Resistance of a tapered plug with a conformal liner

1. Result

A contact hole with circular cross-section narrows linearly from radius r_t at its mouth to radius r_b at its floor. A conformal liner of thickness t covers the side wall and the floor. Metal of resistivity ρ fills the remaining space to a height H above the bottom liner. The liner on the floor has resistivity ρ_l, and the liner on the side wall carries no current. For a slow taper the resistance from the top of the fill to the hole floor is

R ≈ R_fill + R_bot, (1)

R_fill = ρH / [π(r_t − t)(r_b − t)],

R_bot = ρ_l t / [π(r_b − t)²].

The meaning of "slow taper" is fixed by two small numbers, the wall slope s and the ratio ε:

s = (r_t − r_b)/(H + t), ε = st/(r_b − t).

With the further abbreviation δ = s²t/[2(r_t − t)], the resistance obeys the two-sided bound

R_fill/(1 + ε) + R_bot/(1 + ε)² ≤ R ≤ R_fill (1 + s²/2)/(1 − δ) + R_bot. (2)

Both sides approach R_fill + R_bot when s and ε tend to zero. Equation (1) is therefore the slow-taper limit of the full three-dimensional conduction problem defined below.

2. Premises and conventions

P1. Geometry. The height z is measured upwards from the lower face of the fill. The hole floor lies at z = −t and the hole mouth at z = H, so the hole depth is H + t. The radii satisfy r_t ≥ r_b > t. The hole wall has radius r_b + s(z + t).

P2. Conformal liner. The thickness t is measured perpendicular to the surface that the liner covers, and it is the same on the wall and on the floor.

P3. Conduction. The fill and the bottom liner obey Ohm's law with uniform, isotropic resistivities ρ and ρ_l. The current is steady.

P4. Side liner. The side liner is insulating, and so is its ring-shaped foot on the hole floor. The conducting part of the bottom liner is thus the disc of thickness t directly below the fill, with the radius of the fill's lower face.

P5. Terminals. The top face of the fill and the lower face of the disc are equipotentials. There is no voltage step at the interface between fill and disc. Contact resistances at the two terminals are not part of R.

P6. Range of the taper. The upper bound in (2) requires δ < 1. Because r_t − t ≥ r_b − t, one has δ ≤ sε/2, so this condition is met whenever sε < 2.

3. Proof

Step 1: radius of the fill.

In a plane containing the axis, the wall is a straight line with slope dr/dz = s. The inner surface of the side liner is a parallel line at perpendicular distance t. For two parallel lines of this slope, a perpendicular distance t corresponds to a horizontal distance t√(1 + s²). Write q = √(1 + s²). The radius of the fill is then

a(z) = r_b + s(z + t) − qt. (3)

Its values at the lower and upper faces are

a_b = r_b + st − qt, a_t = r_t − qt, (4)

where the second expression uses s(H + t) = r_t − r_b. Equation (3) can also be written a(z) = a_b + sz, with a_t = a_b + sH.

Step 2: resistance of the stack of thin slices.

Divide the conductor into horizontal slices of thickness dz and area πa². If every horizontal plane were an equipotential, each slice would contribute its resistivity times dz/(πa²), and the slices would add in series. Call the sum R₀. For the fill the required integral follows from

d/dz [z/(a_b a)] = (a − sz)/(a_b a²) = 1/a²,

because a − sz = a_b. Integrating from 0 to H gives

∫₀ᴴ dz/a² = H/(a_b a_t). (5)

This form includes the straight hole, s = 0. The disc has the constant area πa_b² and thickness t. Hence

R₀ = F₀ + L₀, F₀ = ρH/(πa_t a_b), L₀ = ρ_l t/(πa_b²). (6)

In a tapered conductor the current has a radial component, so horizontal planes need not be equipotentials. The next two steps enclose the true resistance R between R₀ and a slightly larger value.

Step 3: lower bound from a trial potential.

Let φ be the true potential, equal to V on the lower terminal and to 0 on the upper one. Let σ be the local conductivity, j = −σ∇φ the current density and I the total current, so R = V/I. The dissipated power is V²/R = ∫σ|∇φ|² dv, where dv is the volume element.

Take any continuous trial potential ψ with the same terminal values. Expanding the square gives

∫σ|∇ψ|² dv = ∫σ|∇φ|² dv + ∫σ|∇(ψ − φ)|² dv − 2∫j·∇(ψ − φ) dv.

Since j has zero divergence, the last integral is the surface integral of (ψ − φ) j·n, with n the outward normal. It vanishes on the terminals, where ψ = φ, and on the insulated boundary, where j·n = 0. The contributions from the two sides of the internal interface cancel, because ψ − φ and the normal current are continuous there. The middle term on the right is not negative, so

V²/R ≤ ∫σ|∇ψ|² dv. (7)

Now choose a ψ that depends on z alone:

dψ/dz = −V/(σπa²R₀).

Its total drop is V, since the integral of 1/(σπa²) over the whole height is R₀. The right side of (7) becomes

∫σπa² (dψ/dz)² dz = (V²/R₀²) ∫dz/(σπa²) = V²/R₀.

Therefore R ≥ R₀.

Step 4: upper bound from a trial current.

Let k be any current density with zero divergence, total current I from terminal to terminal, no flow through the insulated boundary and a continuous normal component at the interface. With j again the true current density,

∫k²/σ dv = ∫j²/σ dv + ∫(k − j)²/σ dv + 2∫j·(k − j)/σ dv.

In the last integral j/σ = −∇φ. The divergence theorem turns it into minus the surface integral of φ (k − j)·n. On each terminal φ is constant and k − j carries no net current. On the insulated boundary the normal component vanishes. The interface contributions cancel by continuity. The last integral is thus zero, and

I²R ≤ ∫k²/σ dv. (8)

In the disc, choose the uniform vertical current k_z = I/(πa_b²). In the fill, choose

k_z = I/(πa²), k_r = I s r/(πa³). (9)

This choice is admissible for the following reasons.

• Its divergence is zero: (1/r) ∂(r k_r)/∂r = 2Is/(πa³), while ∂k_z/∂z = −2Is/(πa³).
• At the wall, r = a, the ratio k_r/k_z equals s, so the current runs parallel to the wall.
• At z = 0 the vertical component equals that in the disc.

The dissipation per unit height in the fill is

ρ ∫₀ᵃ (k_z² + k_r²) 2πr dr = ρI²/(πa²) + ρI²s²/(2πa²) = (1 + s²/2) ρI²/(πa²). (10)

Integration over z with (5) gives (1 + s²/2) I²F₀. The disc adds I²L₀. Inequality (8), together with Step 3, now yields

R₀ ≤ R ≤ R₀ + (s²/2) F₀. (11)

The error made by treating horizontal planes as equipotentials is thus of second order in the slope.

Step 5: from the exact face radii to the hole radii.

It remains to replace a_t and a_b by r_t − t and r_b − t. Two elementary inequalities for s ≥ 0 suffice:

1 ≤ q ≤ 1 + s, because 1 + s² ≤ (1 + s)²;
q ≤ 1 + s²/2, because 1 + s² ≤ (1 + s²/2)².

From (4), a_b = (r_b − t) + t(s + 1 − q). The first inequality places the last term between 0 and st, so

r_b − t ≤ a_b ≤ (r_b − t)(1 + ε). (12)

Likewise a_t = (r_t − t) − t(q − 1), and the second inequality gives

(r_t − t)(1 − δ) ≤ a_t ≤ r_t − t. (13)

Insert the largest radii into (6). This gives F₀ ≥ R_fill/(1 + ε) and L₀ ≥ R_bot/(1 + ε)², and R ≥ R₀ supplies the left side of (2). Insert the smallest radii. This gives F₀ ≤ R_fill/(1 − δ) and L₀ ≤ R_bot, and the upper bound in (11) supplies the right side of (2).

Finally, (2) implies

1/(1 + ε)² ≤ R/(R_fill + R_bot) ≤ (1 + s²/2)/(1 − δ).

Since δ ≤ sε/2, both limits tend to 1 as s and ε tend to zero. This proves (1).

4. Consequences

Equivalent cylinder. The fill term in (1) equals that of a straight cylinder of height H whose radius is the geometric mean of r_t − t and r_b − t. A cylinder with the arithmetic mean radius has a smaller resistance. The ratio of R_fill to that smaller value is

1 + (r_t − r_b)²/[4(r_t − t)(r_b − t)]. (14)

Weight of the bottom liner. Division of the two terms in (1) gives

R_bot/R_fill = (ρ_l/ρ)(t/H)(r_t − t)/(r_b − t). (15)

A thin bottom liner can therefore matter when its resistivity is large: the ratio ρ_l/ρ multiplies the small ratio t/H. At fixed r_t, a narrower floor raises the weight of the bottom liner further.

Change of liner thickness. In a given hole the depth H + t is fixed, so a thicker liner shortens the fill. Differentiating (1) with dH/dt = −1 gives

dR/dt = R_fill [1/(r_t − t) + 1/(r_b − t) − 1/H] + R_bot [1/t + 2/(r_b − t)]. (16)

The first bracket contains the loss of cross-section at both ends and the gain from the shorter fill. The second contains the longer path through the bottom liner and its smaller conducting area.

Conducting side liner. Suppose that P4 is relaxed and the side liner, with its foot, has a finite resistivity. The trial current of Step 4, set to zero in the side liner, remains admissible, because it has no component normal to the wall of the fill or to the edge of the disc. The upper bound in (2) hence still holds. The lower bound does not carry over, because the added conductor offers parallel paths.

5. Numerical illustration

Consider a model of a tungsten plug in a 250 nm contact, where this length is the diameter of the hole mouth. The geometry is given as follows.

Mouth radius r_t: 125 nm
Floor radius r_b: 100 nm
Liner thickness t: 20 nm
Fill height H: 800 nm

The resistivities are assumed parameters of the model: ρ = 120 Ω nm for the fill and ρ_l = 2000 Ω nm for the bottom liner. The resistances below belong to this model.

The end radii of the fill in (1) are r_t − t = 105 nm and r_b − t = 80 nm. The two terms are

R_fill = 3.64 Ω,
R_bot = 1.99 Ω,

and their sum is

R ≈ 5.63 Ω.

The bottom liner supplies 35.4 % of this sum, although it occupies 2.44 % of the hole depth.

The slope is s = 0.0305 and the second small number is ε = 0.00762. The bound (2) then places the resistance of the model between 5.570 Ω and 5.629 Ω. The exact face radii (4) and the bound (11) narrow this to the interval from 5.5710 Ω to 5.5726 Ω. Equation (1) lies above this interval, and it exceeds the upper end by 0.98 %. The excess arises because (1) takes the radius of the disc at the hole floor, whereas the fill begins a height t above it, where the hole is wider.

According to (16), the resistance rises by 0.225 Ω per nanometre of added liner thickness at this operating geometry and fixed hole depth.

The bottom liner overtakes the fill as the larger contribution at a thickness of about 34 nm, and the total resistance rises ever more steeply as the liner thickens. The curves show the two terms of (1) and their sum against t, with the hole depth H + t fixed at 820 nm, the radii at r_t = 125 nm and r_b = 100 nm, and the resistivities at ρ = 120 Ω nm and ρ_l = 2000 Ω nm. The vertical line marks the liner thickness of the model plug, 20 nm.

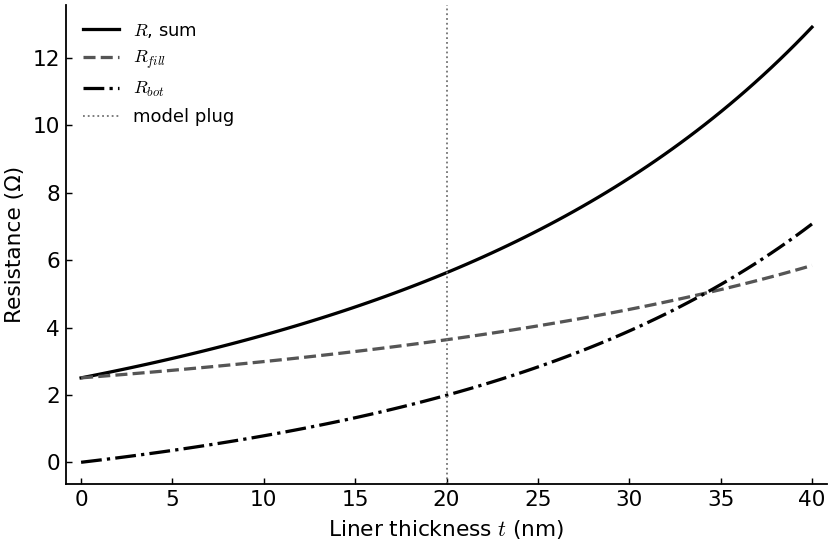

